How many charged donor atoms does a tiny silicon grain hold? No curve shows this number, but you can get it from the space between two of them.

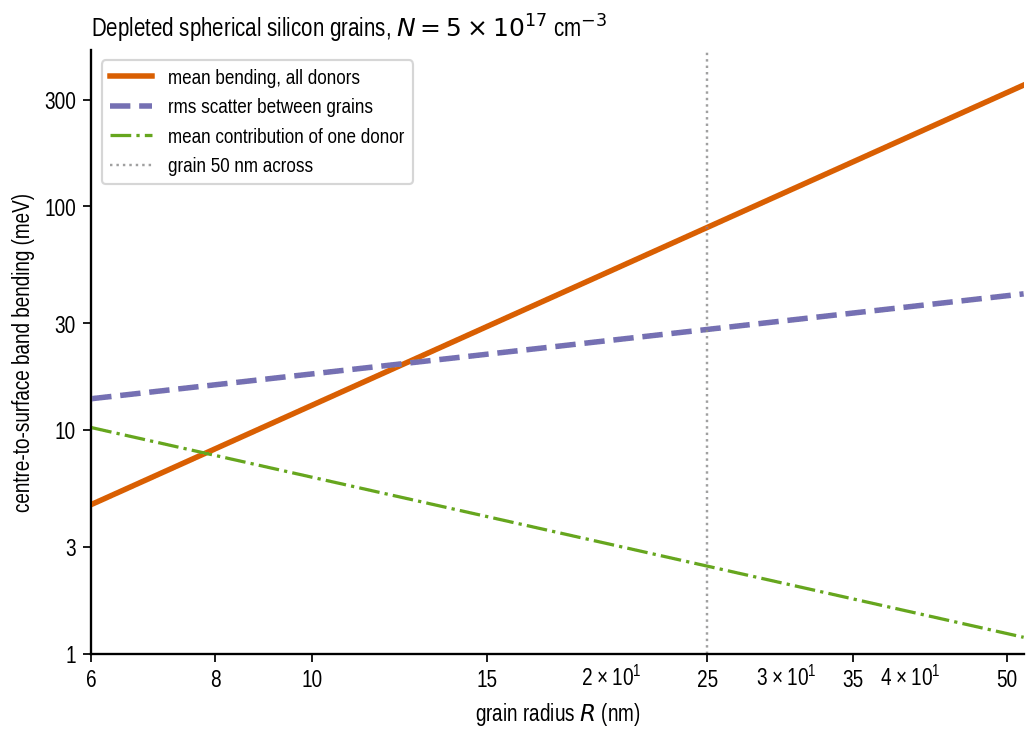

The curves are calculated for ideal spherical grains whose donors sit at random places and have lost all their free electrons to the surface. Band bending is the rise in an electron's energy from the grain's centre to its surface, averaged over that surface.

**1. Read distances as ratios.** Both axes are logarithmic, so equal steps along an axis multiply by equal factors. A vertical gap between two lines therefore tells you how many times larger one value is.

**2. Choose a useful gap.** Orange is the mean bending from all donors; green is the mean share of one. Orange divided by green is the average number of donors. Read both heights at the dotted line and divide: you should get a little over 30.

**3. Check with the slopes.** A straight line here means a power law. Between $R=10$ and $50$ nm, the radius grows 5-fold, orange rises about 25-fold and green falls about 5-fold. So orange goes as $R^2$, green as $1/R$, and their ratio as $R^3$, just as a count at fixed density should follow volume.

Where orange and green cross, the ratio is 1: one donor per grain on average. Read that radius, divide 25 nm by it and cube the result. You should land near your first answer.

**4. Use the method somewhere new.** Find where orange meets dashed blue. There, the typical scatter between grains is as large as the mean bending itself. Drop straight down to green and divide the two heights. The average is about four donors.

Why four, and not one? Random variation in a count averaging four is about $\sqrt4=2$, which would scatter the bending by only half its mean. Position supplies the rest: a donor near the centre adds much more bending than one near the surface. Two grains with equal numbers of donors can still differ.